# Which dividing plane best matches the circuit?

When a positive ion with charge number 1 settles on an electrode held at fixed potential, the external circuit supplies $l$ electrons, the valency. A separate count asks how many of the added electrons lie beyond a chosen plane, on the ion's side. The data sheet compares the two for a self-consistent electron calculation on a model metal with its positive charge smeared out; the ions are smeared into a flat sheet too. The plane counts are for uncharged surfaces.

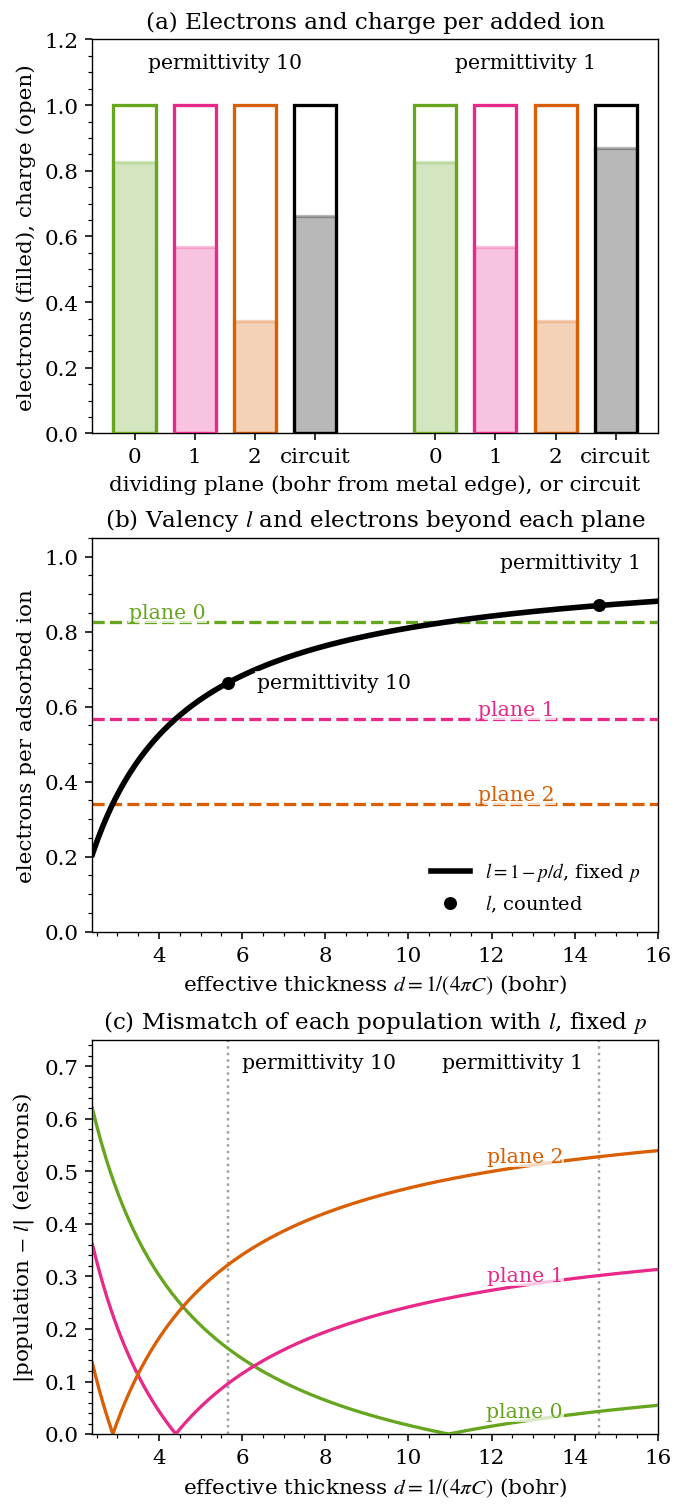

## Problem

The black curve in panel (b) follows $l = 1 - p/d$. Here $p$ is the outward dipole added per ion, in electron charges times bohr, and $d$ is an effective thickness, large when the interface stores little charge per volt.

1. Find $p$.
2. For which $d$ does each plane come closest to $l$?
3. Changing the solvent's permittivity from 10 to 1 changes the best plane. Have electrons moved across the planes?

## Solution

**1.** Use the point where the black curve meets the magenta line: $d \approx 4.4$ bohr, $l \approx 0.57$. Hence

$$p = (1-l)\,d \approx 0.43 \times 4.4 \approx 1.9 .$$

**2.** In panel (c), the best plane is the one whose curve lies lowest. Two planes tie when $l$ is halfway between their populations. For planes 0 and 1 that means $l \approx (0.83+0.57)/2 = 0.70$, so

$$d = \frac{p}{1-l} \approx \frac{1.9}{0.30} \approx 6.3\ \text{bohr},$$

where green and magenta cross. Plane 0 is best to the right of this border. Plane 1 is best from here leftwards to the magenta–orange crossing, and plane 2 takes over beyond it. The green–orange crossing sets no border, because magenta runs below it.

**3.** No. In panel (a), each coloured filling has the same height in both groups; only the grey one changes. The dipole lowers the electrode potential, and the circuit must withdraw $p/d$ electrons per ion to restore it. With the two thicknesses marked by dotted lines, the withdrawal shrinks by

$$1.9\left(\frac{1}{5.7}-\frac{1}{14.6}\right) \approx 0.20 .$$

Check this against the rise of the grey filling. The solvent has changed how much charge is needed to correct the potential, while the electrons around the ion have stayed put.

So a plane that matches $l$ does so for one thickness only, and the match does not make it the ion's true boundary. Nor does this ranking carry over to ordinary salt water: there $d$ is typically below 1 bohr, off the left edge of the plot, and solvent around the ion can change $p$ as well.